# Final grain density after nucleation and growth

## Statement

An amorphous film crystallises completely at constant temperature. Nuclei appear at a constant rate $I$ per unit volume of untransformed material and unit time, and every grain grows isotropically with the constant front speed $u$. The number of grains per unit volume at the end is

$$N=\Gamma\!\left(\tfrac54\right)\left(\frac{3}{\pi}\right)^{1/4}\left(\frac{I}{u}\right)^{3/4}.$$

The numerical prefactor is 0.896. The grains fill the volume, so their mean volume is $1/N$. With the mean grain size $d$ defined as the cube root of this mean volume,

$$d=N^{-1/3}=\Gamma\!\left(\tfrac54\right)^{-1/3}\left(\frac{\pi}{3}\right)^{1/12}\left(\frac{u}{I}\right)^{1/4}.$$

A common factor in $I$ and $u$ cancels: it changes the duration of crystallisation and leaves the grain size as it was. A sixteenfold increase of $u/I$ doubles $d$.

Three companion results use the abbreviation $\kappa=\pi Iu^3/3$, which has the dimension of an inverse fourth power of time:

- The untransformed volume fraction is $Q(t)=e^{-\kappa t^4}$, and half the volume is crystalline at $t_{1/2}=(\ln 2/\kappa)^{1/4}$.
- The grain density reached at time $t$ is $N(t)=N\,\gamma(\tfrac14,\kappa t^4)/\Gamma(\tfrac14)$, where $\gamma(a,y)=\int_0^y z^{a-1}e^{-z}\,dz$.
- The final density and the half-time together determine both rates:

$$I=\frac{(\ln 2)^{1/4}}{\Gamma(5/4)}\,\frac{N}{t_{1/2}},\qquad u=\left(\frac{3\,\Gamma(5/4)}{\pi N}\right)^{1/3}\frac{(\ln 2)^{1/4}}{t_{1/2}}.$$

## Premises and conventions

Time starts at $t=0$ with no crystalline material. A nucleus has zero initial volume. A grain is all the material transformed by the front that started from one nucleus. Fronts stop where they meet, and grains neither merge nor coarsen afterwards. The film is treated as a piece of an unbounded medium, so its surfaces neither create nuclei nor cut off growth.

It is convenient to scatter *seeds* over the whole volume at the rate $I$, independently of what has already crystallised. A seed that falls on untransformed material becomes a nucleus. A seed that falls on crystalline material produces no grain.

One geometric fact serves both proofs. The boundary of the crystalline region advances at speed $u$, whichever grain supplies the front. Hence, if a point is crystalline at time $t'$, every point within the distance $u(t-t')$ of it is crystalline at time $t$. This is called the *front property* below.

## Numerical case

Consider a model phase-change film, 1000 nm thick, held at 450 K. The temperature enters through the two rates, for which the model assumes $I=$ 10¹⁶ cm$^{-3}$ s$^{-1}$ and $u=$ 1 nm/s. The formulas give

| Quantity | Value for the model film |
|---|---|
| Final grain density $N$ | 1.59 × 10¹⁷ cm$^{-3}$ |
| Mean grain size $d$ | 18.4 nm |
| Half-time $t_{1/2}$ | 16.0 s |
| Film thickness divided by $d$ | 54.2 |
| Share of the final grains born before $t_{1/2}$ | 0.890 |

The mean grain size is less than one twentieth of the thickness, which is the sense in which this film is thick compared with its grains. The last row does not depend on the assumed rates, because $\kappa t_{1/2}^4=\ln 2$ for every pair $I,u$.

The plot below shows the grain density $N(t)/N$ and the crystalline volume fraction $1-Q(t)$ of the model film against time, at fixed $I=$ 10¹⁶ cm$^{-3}$ s$^{-1}$ and $u=$ 1 nm/s. The grain density runs ahead of the crystalline fraction: at $t_{1/2}$, marked by the vertical line, it has reached 0.890 of its final value, while half the volume is still amorphous.

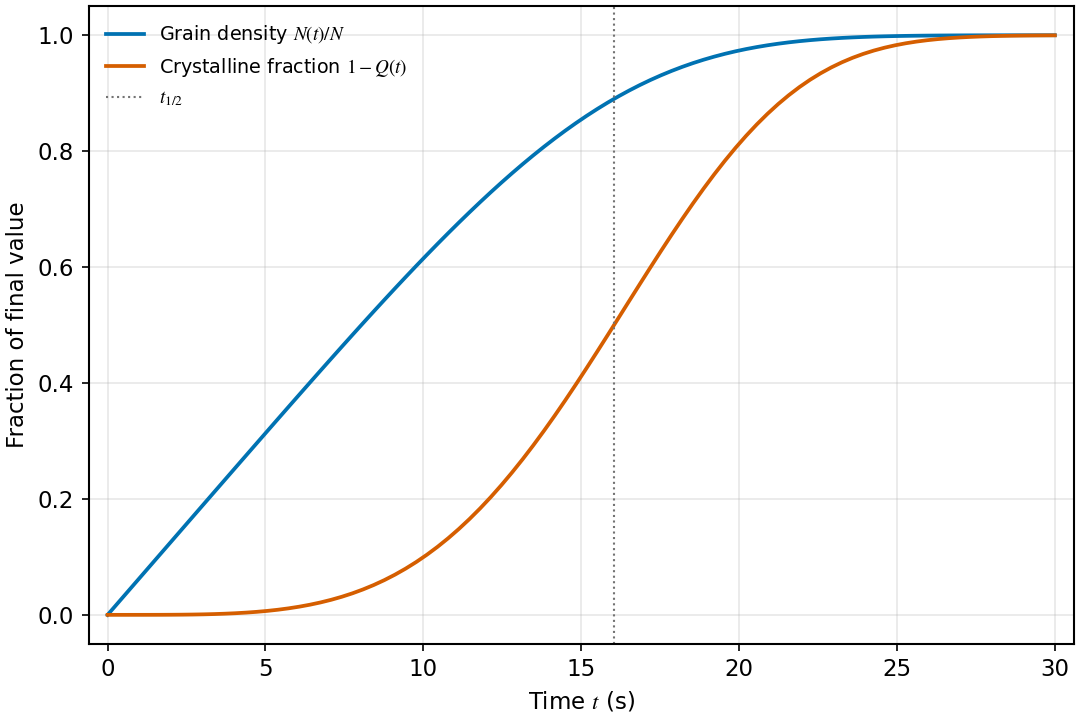

The inverse formulas work as follows. Suppose that another film of the same model class has the made-up readings $d=$ 25 nm and $t_{1/2}=$ 40 s. Then $N=d^{-3}=$ 6.40 × 10¹⁶ cm$^{-3}$, and the rates are $I=$ 1.61 × 10¹⁵ cm$^{-3}$ s$^{-1}$ and $u=$ 0.543 nm/s.

## First derivation: rate equations

This route follows averages in time. Its seeds form a Poisson process in space and time: the numbers of seeds in disjoint regions of space-time are independent, with mean density $I$.

**Step 1: freely growing spheres.** Let every seed, including those that produce no grain, carry a sphere that grows at speed $u$ and may overlap the others. A seed on crystalline material starts inside the crystalline region, and by the front property its sphere stays inside. The union of all spheres is therefore the crystalline region.

Per unit volume, let $n$ be the number of spheres, $P$ the sum of their radii, $A$ the sum of their surface areas and $Y$ the sum of their volumes, with overlaps counted repeatedly. A sphere of radius $r$ has area $4\pi r^2$, whose time derivative is $8\pi ru$. Its volume grows at the rate of its area times $u$. New spheres start with $r=0$ and add to $n$ alone. Hence

$$\dot n=I,\qquad \dot P=un,\qquad \dot A=8\pi uP,\qquad \dot Y=uA.$$

All four quantities vanish at $t=0$. Successive integration gives

$$n=It,\qquad P=\tfrac12 Iut^2,\qquad A=\tfrac{4\pi}{3}Iu^2t^3,\qquad Y=\tfrac{\pi}{3}Iu^3t^4=\kappa t^4.$$

**Step 2: impingement.** During $dt$ the spheres sweep shells of total volume $uA\,dt$ per unit volume. Part of this shell volume lies in material that other spheres have already covered. Choose one sphere and a point in its new shell. For a Poisson process, knowledge of one seed leaves the statistics of the remaining seeds unchanged. The other spheres therefore leave the chosen point uncovered with probability $Q$, the untransformed fraction of the medium.

The newly crystallised volume per unit volume is thus $Q\,uA\,dt$. Shells that overlap one another within the same interval contribute at order $dt^2$ and drop out of the derivative. It follows that

$$\frac{dQ}{dt}=-uAQ=-\frac{dY}{dt}\,Q,\qquad Q(0)=1,$$

and therefore $Q=e^{-Y}=e^{-\kappa t^4}$. Setting $Q=\tfrac12$ gives the stated half-time.

**Step 3: birth of grains.** Seeds that arrive during $dt$ are independent of the earlier ones, so a fraction $Q(t)$ of them falls on untransformed material:

$$\frac{dN(t)}{dt}=I\,Q(t),\qquad N(0)=0.$$

Use $Y$ in place of time. From $t=(Y/\kappa)^{1/4}$ follows $dt=\tfrac14\kappa^{-1/4}Y^{-3/4}dY$, and

$$N(t)=\frac{I}{4\kappa^{1/4}}\int_0^{\kappa t^4}Y^{-3/4}e^{-Y}\,dY=\frac{I}{4\kappa^{1/4}}\,\gamma\!\left(\tfrac14,\kappa t^4\right).$$

For $t\to\infty$ the incomplete gamma function becomes $\Gamma(\tfrac14)=4\,\Gamma(\tfrac54)$. Hence

$$N=\Gamma\!\left(\tfrac54\right)\frac{I}{\kappa^{1/4}}=\Gamma\!\left(\tfrac54\right)I\left(\frac{3}{\pi Iu^3}\right)^{1/4}=\Gamma\!\left(\tfrac54\right)\left(\frac3\pi\right)^{1/4}\left(\frac Iu\right)^{3/4}.$$

Dividing $N(t)$ by $N$ gives the stated growth of the grain density.

**Step 4: the inverse formulas.** The half-time gives $\kappa^{-1/4}=t_{1/2}/(\ln2)^{1/4}$. Inserted into $N=\Gamma(\tfrac54)I\kappa^{-1/4}$, this yields the formula for $I$. The definition of $\kappa$ then gives $u^3=3\ln2/(\pi I t_{1/2}^4)$, and insertion of $I$ yields the formula for $u$.

## Second derivation: counting seeds in a periodic box

This route solves no rate equation. It asks which members of a finite set of seeds become grains, counts them, and then enlarges the set.

**Step 1: the finite set.** Take a cube of edge $L$ with periodic boundaries and a time window from $0$ to $\theta=L/(2u)$. Place $M$ seeds independently, each uniformly distributed over the cube and the window. Choose $L$ so that

$$M=IL^3\theta=\frac{IL^4}{2u}$$

is a positive integer. The mean seed density in space and time is then $I$.

**Step 2: the criterion for a grain.** Let a seed have position $\mathbf x$ and time $t$. It becomes a nucleus if and only if no other seed $(\mathbf x',t')$ satisfies

$$t'<t,\qquad |\mathbf x-\mathbf x'|\le u(t-t'),$$

with the distance taken as the shortest one in the periodic cube. The set of such $(\mathbf x',t')$ is the backward cone of the seed.

Suppose first that the cone is empty. A front that has reached $\mathbf x$ by time $t$ must have started from a nucleus in the cone, because it travels at speed $u$. There is none, so $\mathbf x$ is untransformed and the seed becomes a nucleus.

Suppose next that the cone contains a seed $(\mathbf x',t')$. At time $t'$ the point $\mathbf x'$ is crystalline, either through this seed or through an earlier grain. By the front property $\mathbf x$ is crystalline at time $t$, and the seed there produces no grain. This proves the criterion.

**Step 3: the probability of an empty cone.** Since $ut\le L/2$, the spherical cross-sections of the cone do not overlap their periodic images. The cone has the space-time volume

$$\int_0^t\frac{4\pi}{3}u^3(t-t')^3\,dt'=\frac{\pi}{3}u^3t^4.$$

Another given seed lies in it with the probability

$$p(t)=\frac{\pi u^3t^4}{3L^3\theta}=\frac{\kappa t^4}{M},\qquad p(\theta)=\frac{\pi}{24}.$$

The $M-1$ other seeds are independent, so the cone is empty with probability $(1-p)^{M-1}$.

**Step 4: the expected count.** Sum over the $M$ seeds, average over their uniformly distributed times and divide by the volume. With $M/(L^3\theta)=I$, the density of grains born in the window is

$$N_M=I\int_0^\theta\left(1-\frac{\kappa t^4}{M}\right)^{M-1}dt.$$

The substitution $y=\kappa t^4/M$ turns this into

$$N_M=\frac{I}{4}\left(\frac M\kappa\right)^{1/4}\int_0^{\pi/24}y^{-3/4}(1-y)^{M-1}\,dy.$$

**Step 5: the large box.** Extend the upper limit to 1. The full integral is the beta function $B(\tfrac14,M)$. The added part is at most

$$\left(\frac{24}{\pi}\right)^{3/4}\frac{(1-\pi/24)^M}{M},$$

because $y^{-3/4}$ decreases with $y$. Multiplied by $M^{1/4}$, this bound tends to zero as $M\to\infty$. For the beta function, the asymptotic ratio of gamma functions gives

$$M^{1/4}B\!\left(\tfrac14,M\right)=\Gamma\!\left(\tfrac14\right)\frac{M^{1/4}\,\Gamma(M)}{\Gamma(M+\tfrac14)}\longrightarrow\Gamma\!\left(\tfrac14\right).$$

**Step 6: grains born after the window.** Let seeding continue after $\theta$ at the rate $I$, independently of the first $M$ seeds. A later seed can become a nucleus if its position is still untransformed at $\theta$. The probability of that is $(1-\pi/24)^M$, by the same cone argument.

At least one point has crystallised by $\theta$, since $M\ge1$. No point of the periodic cube is farther from it than $\sqrt3L/2$. By the front property, crystallisation is complete no later than $\sqrt3L/(2u)$ after the window. The later grains therefore add at most

$$I\,\frac{\sqrt3\,L}{2u}\left(1-\frac{\pi}{24}\right)^M$$

to the density. Since $L$ grows as $M^{1/4}$, this also tends to zero. The final density is

$$N=\lim_{M\to\infty}N_M=\frac{I}{4\kappa^{1/4}}\,\Gamma\!\left(\tfrac14\right)=\Gamma\!\left(\tfrac54\right)\left(\frac3\pi\right)^{1/4}\left(\frac Iu\right)^{3/4},$$

in agreement with the first derivation.

The approach to the limit follows from the integral in Step 4. The ratio $N_M/N$ depends on $M$ and on no material parameter:

| Seeds $M$ in the window | $N_M/N$ |
|---|---|
| 10 | 0.96813 |
| 100 | 1.0009 |
| 1000 | 1.0001 |

## What each route assumes

Both routes use constant $I$ and $u$ from $t=0$, an initially amorphous medium, nuclei of zero initial volume, spherical growth at one common speed, and grains that keep their identity after impingement. Both use the front property, and both leave out the film surfaces.

They differ in the following premises.

| | Rate equations | Counting in a box |
|---|---|---|
| Seeds | Poisson process of density $I$ | fixed number $M$, independent and uniform |
| Space | unbounded and statistically homogeneous | periodic cube, enlarged at the end |
| Impingement | a new shell is free with probability $Q$ | a grain requires an empty backward cone |
| Completion | $t\to\infty$ in the rate equation | $M\to\infty$, with a bound on later grains |
| Source of $\Gamma(\tfrac54)$ | integral over $Y$ | limit of a beta function |

The first route needs the Poisson property to close the equation for $Q$. In return it gives the time course $N(t)$ along with the final density. Its four growth equations and the relation $Q=e^{-Y}$ also hold when $I$ and $u$ are prescribed functions of time, since their derivation uses the instantaneous rates. The power laws in $t$, from which the closed formula for $N$ is derived here, use constant rates.

The second route needs neither the Poisson property nor an equation for $Q$. It uses the constancy of $I$ in the uniform distribution of seed times, and the constancy of $u$ in the shape of the backward cone. Its finite-$M$ integral gives the expected density of grains born in the window before any limit is taken.